# The tangent-space projector of matrix product states and the one-site TDVP sweep

## 1. Premises and conventions

I consider an open chain of $N\ge 2$ sites, each with $d$ orthonormal states $|s\rangle$. Bond $n$ joins sites $n$ and $n+1$. I make three assumptions.

**Hamiltonian.** $H$ is Hermitian and independent of time.

**State.** The state is a matrix product state (MPS),

$$
\psi=\sum_{s_1,\dots,s_N}M_1^{s_1}M_2^{s_2}\cdots M_N^{s_N}\,|s_1\dots s_N\rangle , \tag{1}
$$

where $M_n^{s}$ is a complex $D_{n-1}\times D_n$ matrix and $D_0=D_N=1$. I require full rank: the Schmidt rank of $\psi$ across every bond $n$ equals $D_n$. These states form the manifold $\mathcal M$. I impose no normalisation on them.

**Dynamics.** The velocities $\chi$ that can be produced by varying the matrices in (1) form the tangent space $T_\psi$. The time-dependent variational principle (TDVP) takes as $\dot\psi$ the element of $T_\psi$ that minimises $\|i\hbar\chi-H\psi\|$.

Tensor factors are ordered by site, $1_n$ is the identity on site $n$, and an unlabelled $1$ is the identity of whatever size fits. An isometry is a matrix $V$ with $V^\dagger V=1$. Then $VV^\dagger$ is the orthogonal projector onto its range, written $\operatorname{ran}V$.

## 2. Supports and isometries

Cutting the product (1) at bond $n$ gives

$$
\psi=\sum_{\beta=1}^{D_n}X^{(n)}_\beta\otimes Y^{(n+1)}_\beta ,
$$

where $X^{(n)}_\beta$ collects the matrices of sites $1,\dots,n$ and $Y^{(n+1)}_\beta$ those of sites $n+1,\dots,N$. If either family were linearly dependent, I could shorten the sum and the Schmidt rank would be below $D_n$. Both families are therefore independent. They span two spaces of dimension $D_n$, the left support $\mathcal L_n$ and the right support $\mathcal R_{n+1}$. These are the ranges of the two reduced density matrices, so they depend on $\psi$ and not on the matrices chosen to represent it.

Adding one site gives $X^{(n)}_\beta=\sum_{\alpha,s}(M_n^s)_{\alpha\beta}\,X^{(n-1)}_\alpha\otimes|s\rangle$, and similarly for $Y$. The supports are thus nested:

$$
\mathcal L_n\subset\mathcal L_{n-1}\otimes\mathbb C^d,\qquad
\mathcal R_n\subset\mathbb C^d\otimes\mathcal R_{n+1}. \tag{2}
$$

In particular $D_n\le dD_{n-1}$ and $D_{n-1}\le dD_n$.

I choose an orthonormal basis in each support and use the basis vectors as the columns of isometries $L_n$ and $R_n$, with $L_0=R_{N+1}=1$. By (2) there are matrices $A_n$ and $B_n$ such that

$$
L_n=(L_{n-1}\otimes1_n)A_n,\qquad R_n=(1_n\otimes R_{n+1})B_n . \tag{3}
$$

Inserting (3) into $L_n^\dagger L_n=1$ and $R_n^\dagger R_n=1$ gives $A_n^\dagger A_n=1$ and $B_n^\dagger B_n=1$. These are the left- and right-orthonormal MPS tensors, of sizes $dD_{n-1}\times D_n$ and $dD_n\times D_{n-1}$. The projectors onto the supports are

$$
P_L(n)=L_nL_n^\dagger,\qquad P_R(n)=R_nR_n^\dagger .
$$

The first acts on sites $1,\dots,n$ and the second on sites $n,\dots,N$. At the ends, $P_L(0)=P_R(N+1)=1$.

Next I define a site isometry and a bond isometry, both mapping into the full Hilbert space:

$$
V_n=L_{n-1}\otimes1_n\otimes R_{n+1},\qquad W_n=L_n\otimes R_{n+1}.
$$

Substituting (3) for the left or for the right factor of $W_n$ gives

$$
W_n=V_n(A_n\otimes1)=V_{n+1}(1\otimes B_{n+1}). \tag{4}
$$

The range of $W_n$ therefore lies in the ranges of both neighbouring site isometries. The state lies in $\mathcal L_n\otimes\mathcal R_{n+1}=\operatorname{ran}W_n$ for every bond, so it has the representations

$$
\psi=V_na_n=W_nc_n,\qquad a_n=(A_n\otimes1)c_n,\qquad a_{n+1}=(1\otimes B_{n+1})c_n . \tag{5}
$$

The site vector $a_n$ has $dD_{n-1}D_n$ components and the bond vector $c_n$ has $D_n^2$. The corresponding projectors are

$$
S_n=V_nV_n^\dagger=P_L(n-1)\otimes1_n\otimes P_R(n+1),
$$

$$
Q_n=W_nW_n^\dagger=P_L(n)\otimes P_R(n+1).
$$

## 3. The projector

Expression (1) is linear in each matrix. By the product rule, a tangent vector is a sum of $N$ terms, the $n$-th being

$$
\sum_{\alpha,s,\beta}(\dot M_n^s)_{\alpha\beta}\;X^{(n-1)}_\alpha\otimes|s\rangle\otimes Y^{(n+1)}_\beta .
$$

The entries of $\dot M_n$ are arbitrary complex numbers, so this term runs through all of $\mathcal L_{n-1}\otimes\mathbb C^d\otimes\mathcal R_{n+1}=\operatorname{ran}S_n$. Hence

$$
T_\psi=\operatorname{ran}S_1+\dots+\operatorname{ran}S_N , \tag{6}
$$

which is a complex linear space. The sum is not direct, because by (4) neighbouring terms share $\operatorname{ran}Q_n$. I remove the shared part from the left member of each pair by defining

$$
\Delta_n=S_n-Q_n\quad(n<N),\qquad \Delta_N=S_N ,
$$

and prove three properties.

**Each $\Delta_n$ is an orthogonal projector.** For $n=N$ this holds by definition. For $n<N$, (3) gives

$$
\Delta_n=\Big[(L_{n-1}\otimes1_n)\,(1-A_nA_n^\dagger)\,(L_{n-1}\otimes1_n)^\dagger\Big]\otimes P_R(n+1). \tag{7}
$$

Since $A_n$ is an isometry, $1-A_nA_n^\dagger$ is an orthogonal projector. Placing it between an isometry and its adjoint keeps it Hermitian and idempotent, and so does the tensor product with $P_R(n+1)$.

**Their ranges are mutually orthogonal.** The square bracket in (7) annihilates $L_n$, because $(L_{n-1}\otimes1_n)^\dagger L_n=A_n$ and $(1-A_nA_n^\dagger)A_n=0$. Thus $\Delta_n$ annihilates every vector of the form $\mathcal L_n\otimes(\text{any state of sites }n+1,\dots,N)$. For $m>n$, the range of $\Delta_m$ lies in that of $S_m$, whose left factor is $\mathcal L_{m-1}$. Repeated use of (2) places $\mathcal L_{m-1}$ inside $\mathcal L_n\otimes(\mathbb C^d)^{\otimes(m-1-n)}$. So $\Delta_n\Delta_m=0$, and taking the adjoint gives $\Delta_m\Delta_n=0$.

**Their ranges span $T_\psi$.** Each lies in $T_\psi$ by (6). Conversely, (4) gives

$$
\operatorname{ran}S_n=\operatorname{ran}\Delta_n\oplus\operatorname{ran}Q_n\subset\operatorname{ran}\Delta_n+\operatorname{ran}S_{n+1}.
$$

Induction downward from $S_N=\Delta_N$ puts every $\operatorname{ran}S_n$ inside the sum of the ranges of the $\Delta_m$.

A sum of mutually orthogonal projectors is the orthogonal projector onto the sum of their ranges. The projector onto $T_\psi$ is therefore $P=\sum_n\Delta_n$, that is,

$$
\boxed{\,P=\sum_{n=1}^{N}P_L(n-1)\otimes1_n\otimes P_R(n+1)-\sum_{n=1}^{N-1}P_L(n)\otimes P_R(n+1)\,} \tag{8}
$$

Its trace gives the complex dimension of the tangent space:

$$
\dim T_\psi=\sum_{n=1}^{N}dD_{n-1}D_n-\sum_{n=1}^{N-1}D_n^2 .
$$

The first sum counts the entries of the matrices. The second counts the parameters of the replacements $M_n^s\to M_n^sG_n$, $M_{n+1}^s\to G_n^{-1}M_{n+1}^s$ with invertible $G_n$, which leave (1) unchanged.

By (5), $S_n\psi=Q_n\psi=\psi$. With $N$ positive and $N-1$ negative terms in (8), it follows that $P\psi=\psi$.

## 4. The variational equation

For $\chi\in T_\psi$, the vector $i\hbar\chi-PH\psi$ lies in $T_\psi$ and $(1-P)H\psi$ is orthogonal to it. Therefore

$$
\|i\hbar\chi-H\psi\|^2=\|i\hbar\chi-PH\psi\|^2+\|(1-P)H\psi\|^2 .
$$

The minimum is reached when the first term vanishes. This gives the equation of motion and its residual $\varepsilon$:

$$
i\hbar\dot\psi=P(\psi)H\psi,\qquad \varepsilon=\|(1-P)H\psi\| . \tag{9}
$$

The equation is nonlinear, because the supports move with $\psi$. It conserves norm and energy:

$$
\frac{d}{dt}\langle\psi|\psi\rangle=\frac2\hbar\operatorname{Im}\langle\psi|PH|\psi\rangle=\frac2\hbar\operatorname{Im}\langle\psi|H|\psi\rangle=0,
$$

$$
\frac{d}{dt}\langle\psi|H|\psi\rangle=\frac2\hbar\operatorname{Im}\langle H\psi|P|H\psi\rangle=0 .
$$

The first line uses $P\psi=\psi$, and both use that a Hermitian operator has real expectation values.

## 5. Splitting into linear problems

By (8), the right-hand side of (9) is a sum of $2N-1$ terms. Lie–Trotter splitting evolves the state with one term at a time, each for the full step $\tau$. The subproblems are

$$
i\hbar\dot\psi=+S_n(\psi)H\psi,\qquad i\hbar\dot\psi=-Q_n(\psi)H\psi . \tag{10}
$$

**Site step.** I freeze $V_n$ at its initial value and try $\psi(t)=V_na_n(t)$ with

$$
a_n(t)=e^{-iH_nt/\hbar}a_n(0),\qquad H_n=V_n^\dagger HV_n . \tag{11}
$$

Differentiation gives $i\hbar\dot\psi=V_nV_n^\dagger H\psi$. It remains to show that the frozen projector $V_nV_n^\dagger$ equals $S_n(\psi(t))$.

The trial state is an MPS built from $A_1,\dots,A_{n-1}$, the vector $a_n(t)$ and $B_{n+1},\dots,B_N$, so its Schmidt ranks cannot exceed the $D_m$. Nonzero Schmidt values stay nonzero over some time interval by continuity, so during that interval the state remains in $\mathcal M$. Its left support at bond $n-1$ is then a subspace of the frozen $\mathcal L_{n-1}$ with the same dimension $D_{n-1}$, and the two spaces coincide. The same argument applies to $\mathcal R_{n+1}$. Hence $S_n(\psi(t))=V_nV_n^\dagger$, and (11) solves the first equation of (10) exactly for as long as the rank is full.

**Bond step.** I freeze $W_n$ and put $\psi(t)=W_nc_n(t)$. The same dimension argument keeps $\mathcal L_n$ and $\mathcal R_{n+1}$ fixed. Multiplying the second equation of (10) by $W_n^\dagger$ gives $i\hbar\dot c_n=-K_nc_n$, so

$$
c_n(t)=e^{+iK_nt/\hbar}c_n(0),\qquad K_n=W_n^\dagger HW_n=(A_n\otimes1)^\dagger H_n(A_n\otimes1). \tag{12}
$$

The last form follows from (4). The minus sign in (8) has become an evolution backward in time. Both $H_n$ and $K_n$ are Hermitian and constant during their steps.

**Building the local matrices.** I expand $H=\sum_k h_{k,1}\otimes\dots\otimes h_{k,N}$ in products of one-site operators. Then (3) gives

$$
H_n=\sum_kE_{k,n-1}\otimes h_{k,n}\otimes F_{k,n+1},
$$

$$
E_{k,n}=A_n^\dagger(E_{k,n-1}\otimes h_{k,n})A_n,\qquad F_{k,n}=B_n^\dagger(h_{k,n}\otimes F_{k,n+1})B_n ,
$$

with $E_{k,0}=F_{k,N+1}=1$. These recursions produce $H_n$ and $K_n$ without forming any vector of length $d^N$.

## 6. The sweep

I order the subproblems as $S_1,Q_1,S_2,\dots,Q_{N-1},S_N$. By (4), each then passes its result directly to the next. Starting from $a_1$ and $B_2,\dots,B_N$, I carry out the following for $n=1,\dots,N$.

1. Evolve the site vector forward, $a_n\to e^{-iH_n\tau/\hbar}a_n$. If $n=N$, the sweep is complete.
2. Read $a_n$ as a $dD_{n-1}\times D_n$ matrix and take its thin QR factorisation, $a_n=(A_n\otimes1)c_n$. The new isometry $A_n$ defines the new $L_n$ and $W_n$.
3. Evolve the bond vector backward, $c_n\to e^{+iK_n\tau/\hbar}c_n$, with $K_n$ formed from the new $A_n$.
4. Set $a_{n+1}=(1\otimes B_{n+1})c_n$.

QR factorisations from right to left then restore the starting form for the next sweep without changing the state. Since $D_n\le dD_{n-1}$, the factorisation in step 2 supplies an isometry even if the matrix has lost rank. No step inverts a Schmidt value, and the sweep can be carried out for every real $\tau$.

To check the sign in step 3, I take $H$ equal to a constant $E$. The site steps contribute $e^{-iNE\tau/\hbar}$ and the bond steps $e^{+i(N-1)E\tau/\hbar}$. Their product is the Schrödinger phase $e^{-iE\tau/\hbar}$.

## 7. Conservation for any step size

During a site step, $V_n$ is a fixed isometry, so

$$
\langle\psi|\psi\rangle=a_n^\dagger a_n,\qquad \langle\psi|H|\psi\rangle=a_n^\dagger H_na_n .
$$

The matrix $e^{-iH_n\tau/\hbar}$ is unitary and commutes with $H_n$, so it preserves both expressions. During a bond step the two quantities are $c_n^\dagger c_n$ and $c_n^\dagger K_nc_n$, and $e^{+iK_n\tau/\hbar}$ preserves them for the same reason. Steps 2 and 4 change the representation while leaving the vector $\psi$ as it is, by (4). Writing $\Phi_\tau$ for the whole sweep, I obtain

$$
\boxed{\,\|\Phi_\tau\psi\|=\|\psi\|,\qquad\langle\Phi_\tau\psi|H|\Phi_\tau\psi\rangle=\langle\psi|H|\psi\rangle\quad\text{for every real }\tau\,} \tag{13}
$$

This proof uses a Hermitian, time-independent $H$, the exponentials (11) and (12) evaluated without approximation, and factorisations without truncation. Full rank is needed to identify the steps with the subproblems (10), but it does not enter (13).

## 8. Distance from the Schrödinger solution

Let $X$ be the matrix with columns $X^{(n)}_\beta$. At full rank, $P_L(n)=X(X^\dagger X)^{-1}X^\dagger$ depends smoothly on the MPS matrices, and so does $P_R(n)$. Each substep therefore moves the state by $\tau$ times its own velocity plus $O(\tau^2)$. Evaluating that velocity at the start of the sweep instead changes the result by another $O(\tau^2)$. Adding the $2N-1$ contributions gives

$$
\Phi_\tau\psi=\psi-\frac{i\tau}{\hbar}PH\psi+O(\tau^2).
$$

One sweep thus agrees with the flow of (9) up to $O(\tau^2)$. Subtracting the expansion of the Schrödinger solution leaves

$$
\Phi_\tau\psi-e^{-iH\tau/\hbar}\psi=\frac{i\tau}{\hbar}(1-P)H\psi+O(\tau^2).
$$

For $\tau>0$, the norm $\delta$ of this difference is

$$
\delta=\frac{\varepsilon\tau}{\hbar}+O(\tau^2). \tag{14}
$$

As the step shrinks, the error per unit time tends to $\varepsilon/\hbar$, which is set by the manifold and the state.

## 9. Illustration: two potassium-40 atoms on four lattice sites

I model $^{40}$K atoms in an optical lattice as fermions with two internal states $\uparrow,\downarrow$ on an open Hubbard chain with $N=4$:

$$
H=-J\sum_{n=1}^{3}\sum_\sigma\big(f^\dagger_{n\sigma}f_{n+1,\sigma}+\text{h.c.}\big)+U\sum_{n=1}^{4}f^\dagger_{n\uparrow}f_{n\uparrow}f^\dagger_{n\downarrow}f_{n\downarrow}.
$$

Ordering the fermion modes by site makes the Fock space a tensor product with $d=4$. The mass is $m$ = 40 amu. I assume a lattice spacing $b$ = 500 nm, a hopping energy $J$ of 0.05 times the recoil energy $E_{\rm rec}=\pi^2\hbar^2/(2mb^2)$, and a ratio $U/J$ = 4. The results below belong to this model. Its scales are $E_{\rm rec}/h$ = 4990 Hz, $J/h$ = 249 Hz and $\hbar/J$ = 0.638 ms.

**State and ranks.** I take one atom of each kind, with

$$
\psi=\sum_{j,k=1}^4\psi_{jk}\,f^\dagger_{j\uparrow}f^\dagger_{k\downarrow}|0\rangle,\qquad \psi_{jk}=\frac{2-\delta_{jk}}{\sqrt{52}} .
$$

This state is normalised. The middle bond divides $\psi_{jk}$ into four $2\times2$ blocks, according to the half of the chain in which each atom sits. Reordering the operators by site gives a minus sign for $j>k$. Within each block that sign is constant or depends on the state of one half alone, so I absorb it into the bases of the halves.

The four blocks have different particle contents on the left, so their Schmidt ranks add. A nonzero block with both atoms in one half contributes 1, and each mixed block contributes its matrix rank. The largest possible total is 6. Here the mixed blocks have equal entries and rank 1, so $D_2=4$. Each of the four states of an end site occurs, paired with a different particle content on the remaining sites, so $D_1=D_3=4$.

**Reduction of the sweep.** Since $D_1=D_3=d$, the matrices $A_1$ and $B_4$ are unitary. Then $S_1=Q_1$ and $Q_3=S_4$, and the corresponding forward and backward steps cancel. What remains is site 2, bond 2 and site 3, with $P=S_2-Q_2+S_3$.

The left support $\mathcal L_2$ is spanned by the vacuum, an atom of either kind in a normalised orbital $u$, and a normalised pair state $\ell$. The right support $\mathcal R_3$ has the same structure, with an orbital $v$ and a pair state $r$. These vectors have definite particle numbers, so the steps keep the state in the 16-dimensional space of the $\psi_{jk}$. Let $\Pi_L$ and $\Pi_R$ project one atom onto the left and right halves, and let $\boxtimes$ be the tensor product of the two atoms' orbital spaces. Then

$$
S_2=\Pi_L\boxtimes\Pi_L+\Pi_L\boxtimes vv^\dagger+vv^\dagger\boxtimes\Pi_L+rr^\dagger,
$$

$$
Q_2=\ell\ell^\dagger+uu^\dagger\boxtimes vv^\dagger+vv^\dagger\boxtimes uu^\dagger+rr^\dagger,
$$

$$
S_3=\ell\ell^\dagger+uu^\dagger\boxtimes\Pi_R+\Pi_R\boxtimes uu^\dagger+\Pi_R\boxtimes\Pi_R .
$$

Their ranks are 9, 4 and 9, so $P$ has rank 14 in this space. They commute with the exchange $j\leftrightarrow k$, as does $H$, so the same orbital continues to serve both kinds of atom.

**Energy and residual.** Hopping sums the neighbouring entries of $\psi_{jk}$, which gives

$$
(H\psi)_{jk}=\frac{U\delta_{jk}-JT_{jk}}{\sqrt{52}},\qquad
T=\begin{pmatrix}4&4&6&4\\4&8&6&6\\6&6&8&4\\4&6&4&4\end{pmatrix}.
$$

Contracting with $\psi_{jk}$ yields $\langle H\rangle=(U-36J)/13$, so $\langle H\rangle/J$ = -2.46153846.

Initially $u$ and $v$ are both $(1,1)/\sqrt2$ on their respective halves. In each mixed block, $1-P$ projects onto the product of the two orthogonal orbitals $(1,-1)/\sqrt2$. The upper right block of $T$ has the component $(6-4-6+6)/2=1$ along this product, and so does the lower left block. Hence $\varepsilon=J\sqrt{2/52}=J/\sqrt{26}$.

**One sweep.** I apply (11) at site 2. All four blocks remain nonzero for the steps listed below. The new $\ell$ is the normalised block with both atoms on the left, and the new $u$ is the normalised left factor of a mixed block. With these and the old $v$ and $r$, I apply (12) at bond 2 and then (11) at site 3. Each row starts from the same initial state, and $\delta$ is measured against $e^{-iH\tau/\hbar}\psi$ in the 16-dimensional space.

| $\tau$ (ms) | $J\tau/\hbar$ | squared norm | $\langle H\rangle/J$ | $\delta$ |
|---|---|---|---|---|
| 0.005 | 0.00783 | 1.00000000 | -2.46153846 | 0.00154 |
| 0.05 | 0.0783 | 1.00000000 | -2.46153846 | 0.0153 |
| 0.5 | 0.783 | 1.00000000 | -2.46153846 | 0.0912 |
| 5 | 7.83 | 1.00000000 | -2.46153846 | 0.374 |

For the shortest step, (14) predicts $\varepsilon\tau/\hbar$ = 0.00154, which agrees with the tabulated distance to within two per cent. At the longest step the distance is more than ten times larger, while the norm and the energy keep their initial values in every row, as (13) requires.

The plot below shows $\delta$ after one sweep as a function of $\tau$, for the same initial state and $U/J$ = 4, together with the leading term $\varepsilon\tau/\hbar$ of (14), where $\varepsilon=J/\sqrt{26}$. For steps much shorter than $\hbar/J$ = 0.638 ms the two curves coincide, so the error there comes from the projection onto $T_\psi$ and not from the splitting. As $\tau$ approaches $\hbar/J$, the higher orders become important and the distance falls below the straight line.

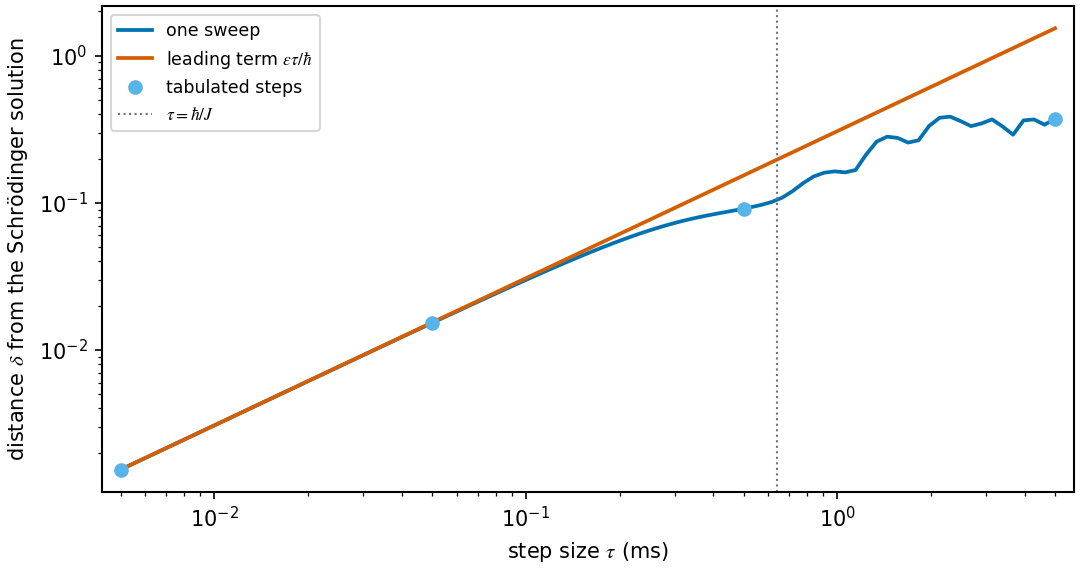

